Trap-filled-limit voltage of an iron-doped GaN buffer: what if the traps are not uniform?

The result I am examining is V₀ = qN̄H²/(2ε), the voltage near which a one-carrier current rises steeply in a layer of thickness H holding initially empty deep acceptors at uniform density N̄. The assumption I drop is uniformity. I keep the number of traps per area fixed at N̄H, so N̄ is the mean density of the non-uniform layer.

**Premises and signs**

Electrons enter at x = 0 and leave at x = H. E is the magnitude of the field, which points towards the injecting contact, and V is the electrostatic potential of the collecting contact relative to the injecting one. An acceptor is neutral when empty and carries −q when filled, with room for one electron. There is no other fixed charge, there are no holes, and ε is the same throughout. The injecting contact supplies electrons freely, which I express as E(0) = 0. I neglect diffusion and emission from the traps.

**Where uniformity enters**

With trap density N(x) and free-electron density n(x), a steady current needs every trap full, because an empty trap in a layer that carries electrons would capture another one. Gauss's law then reads

ε dE/dx = q[N(x) + n(x)].

I integrate E over the layer by parts. The boundary term vanishes, since H − x is zero at one end and E is zero at the other:

V = ∫₀ᴴ E dx = (q/ε) ∫₀ᴴ (H − x)[N(x) + n(x)] dx.

The free electrons add a positive amount, so a steady current needs a voltage above the part due to the traps. When free charge is negligible, what remains is the trap-filled-limit voltage

V_TFL = (q/ε) ∫₀ᴴ (H − x) N(x) dx.   (1)

Up to here N(x) is arbitrary. Uniformity enters in the next step, where N̄ is taken out of the integral and ∫₀ᴴ (H − x) dx = H²/2 gives V₀. The assumption therefore concerns the weight H − x: a filled trap close to the injecting contact raises the field over nearly the whole layer, and one close to the collecting contact raises it over a short remaining distance.

**The correction for any profile**

I write N(x) = N̄ + ΔN(x), where ΔN integrates to zero. In (1) the term with H then drops out of the correction:

V_TFL − V₀ = −(q/ε) ∫₀ᴴ x ΔN(x) dx.

Let X be the mean distance of the traps from the injecting contact, X = ∫₀ᴴ x N dx/(N̄H). The integral on the right equals N̄H(X − H/2), and division by V₀ gives

V_TFL/V₀ = 2(1 − X/H).   (2)

No expansion was made, so (2) holds for strong variations too. Three consequences follow.

- A profile symmetric about mid-depth has X = H/2 and leaves V₀ unchanged, however strongly the density varies.
- Since X lies between 0 and H, V_TFL lies between 0 and 2V₀ for a given number of traps per area.
- For a linear profile N = N̄[1 + g(2x/H − 1)], with g between −1 and 1, the relative correction is −g/3. More traps towards the collecting contact lower the voltage.

**An iron tail**

For the buffer I need a profile. I measure z from the substrate side and let the density of iron acceptors fall towards the channel as

N(z) = N_s exp(−z/λ), with k = H/λ.

This shape is an assumption of the model. Its mean is N̄ = N_s(1 − e⁻ᵏ)/k, and its centroid lies at

⟨z⟩/H = 1/k − 1/(eᵏ − 1).

There are two cases, because either contact can be the negative one. For injection from the substrate side X = ⟨z⟩, and for injection from the channel side X = H − ⟨z⟩. Putting both into (2), I get

V_sub = V₀(1 + r),
V_ch = V₀(1 − r),
r = coth(k/2) − 2/k.   (3)

The function r is odd in k and starts as k/6, so the next term is cubic. The first correction for a weak tail is thus

V_sub ≈ V₀(1 + k/6),  V_ch ≈ V₀(1 − k/6).   (4)

This agrees with the linear profile: to first order in k the exponential has g = −k/2 seen from the substrate side, and −g/3 = k/6.

The sign in (4) depends on my choice of reference. If I insert the substrate-side density N_s in place of the mean, the reference voltage is qN_sH²/(2ε), and the first-order factors become 1 − k/3 for injection from the substrate side and 1 − 2k/3 from the channel side. Both are now reductions, because the layer holds fewer traps than a uniform layer of density N_s.

**Size in the buffer**

The buffer is 1000 nm thick, with the c axis along the current. For the static dielectric constant parallel to c I use the compiled value 10.4 at 300 K (Ioffe Institute). I assume a mean acceptor density of 2 × 10¹⁶ cm⁻³ and a decay length λ of 500 nm, so k = 2. The voltages below belong to this model buffer.

Uniform traps, V₀: 17.4 V
First correction, V₀k/6: 5.80 V
Full correction, V₀r: 5.45 V
Injection from the channel side, V_ch: 12.0 V
Injection from the substrate side, V_sub: 22.8 V

The first-order formula gives a relative shift of 33.3 %, and the full one gives 31.3 %. Here the linear term overstates the shift, but it has the right sign for each polarity. Reversing the injecting contact moves the threshold by 10.9 V, although the traps are the same.

k = H/λ is varied in the plot through the decay length, with N̄ and H held fixed, and the threshold for each injecting contact is shown in units of V₀. The two full curves leave the uniform value in opposite directions and by equal amounts. Each follows its first-order line for a weak tail and falls increasingly short of the linear shift beyond the model buffer's k = 2.

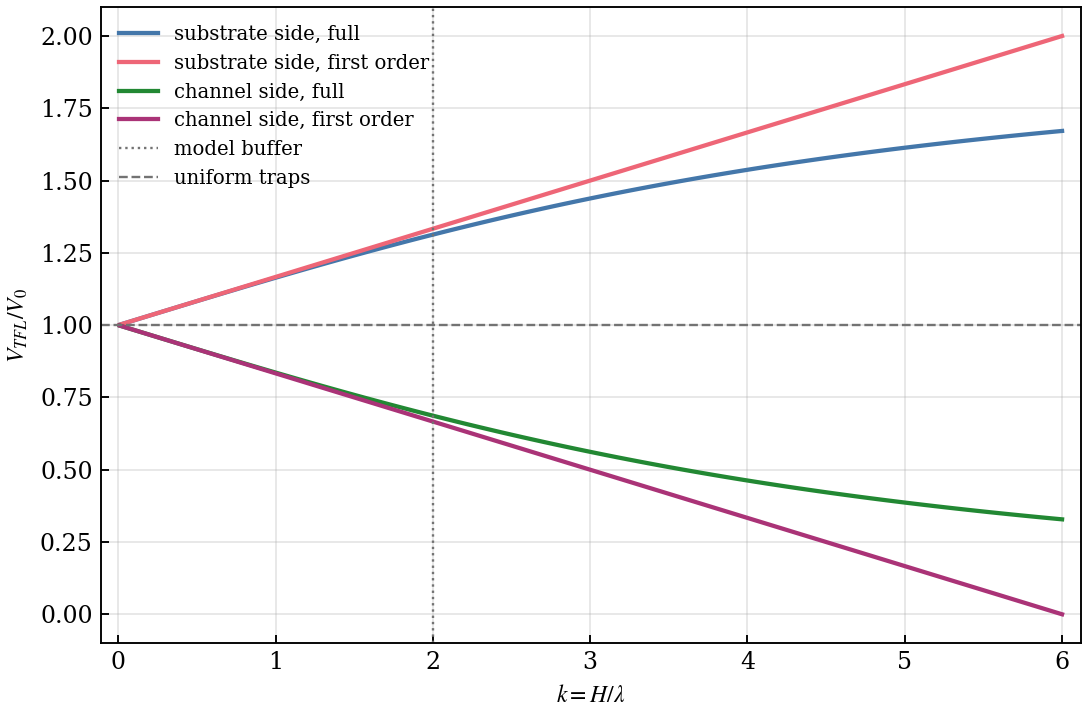

With the substrate-side density, 4.63 × 10¹⁶ cm⁻³, the uniform formula would predict 40.2 V, which is above both thresholds.

I also want to know how gentle the tail must be for the uniform formula to serve. The derivative of r with respect to y = k/2 is 1/y² − 1/sinh²y, which is positive because sinh y > y for y > 0. So r grows steadily with k, and a bound on the error becomes a bound on λ. For a shift below 10 %, the decay length has to exceed 1660 nm in this buffer.

**What the peak field does**

Integrating Gauss's law once across the filled layer gives the field at the collecting contact,

E(H) = qN̄H/ε = 2V₀/H.

It depends on the number of traps per area and not on their distribution. Since E rises from zero towards the collecting contact, this is the peak field. In the model buffer it is 3.48 × 10⁵ V/cm for both polarities. The threshold voltages differ, so the ratio of peak to mean field differs as well:

E(H)H/V_TFL = 1/(1 − X/H).

For uniform traps the ratio is 2. Here it is 2.91 for injection from the channel side and 1.52 from the substrate side. An estimate of the peak field as 2V_TFL/H, taken from the uniform case, is therefore too low for channel-side injection and too high for substrate-side injection.

The same ratio governs the thickness dependence. Suppose electrons enter from the substrate side and I extend the layer at its channel end, while N(z) already present stays as it is. Differentiating (1) with respect to H gives dV_TFL/dH = E(H), hence

d ln V_TFL/d ln H = E(H)H/V_TFL.

The exponent 2 in H² is thus a product of uniformity. With the assumed tail the local exponent at the buffer's thickness is 1.52.

**Getting the profile back from two thresholds**

Adding and subtracting the two lines of (3) separates the amount of iron from its position:

N̄ = ε(V_sub + V_ch)/(qH²),
r = (V_sub − V_ch)/(V_sub + V_ch).

The first relation needs no exponential shape, since X for one polarity is H − X for the other and (2) then gives a sum of 2V₀ for any profile. V has to be the potential drop across the layer itself.

As an exercise I take made-up readings of 14 V for injection from the channel side and 20 V from the substrate side, on a buffer of the same thickness. They give a mean density of 1.95 × 10¹⁶ cm⁻³ and r = 0.176. Solving (3) for k with the exponential shape gives λ = 927 nm; the first-order relation k = 6r gives 944 nm.

A single threshold does not separate the two quantities. In the model buffer, the uniform formula applied to V_ch alone returns an apparent density N̄(1 − r) = 1.37 × 10¹⁶ cm⁻³. That is below the mean density, yet it is 2.19 times the density at the channel end, 6.26 × 10¹⁵ cm⁻³. So the apparent density from channel-side injection is neither the mean nor the local value near the channel. It is an average weighted by distance from the collecting contact, as (1) says.

**What I keep**

For a non-uniform buffer I replace N̄H²/2 by the weighted integral in (1), or equivalently multiply V₀ by 2(1 − X/H). For a weak exponential tail the first correction is ±H/(6λ), positive when electrons enter at the iron-rich side. In the model buffer the full shift is 5.45 V on a uniform value of 17.4 V.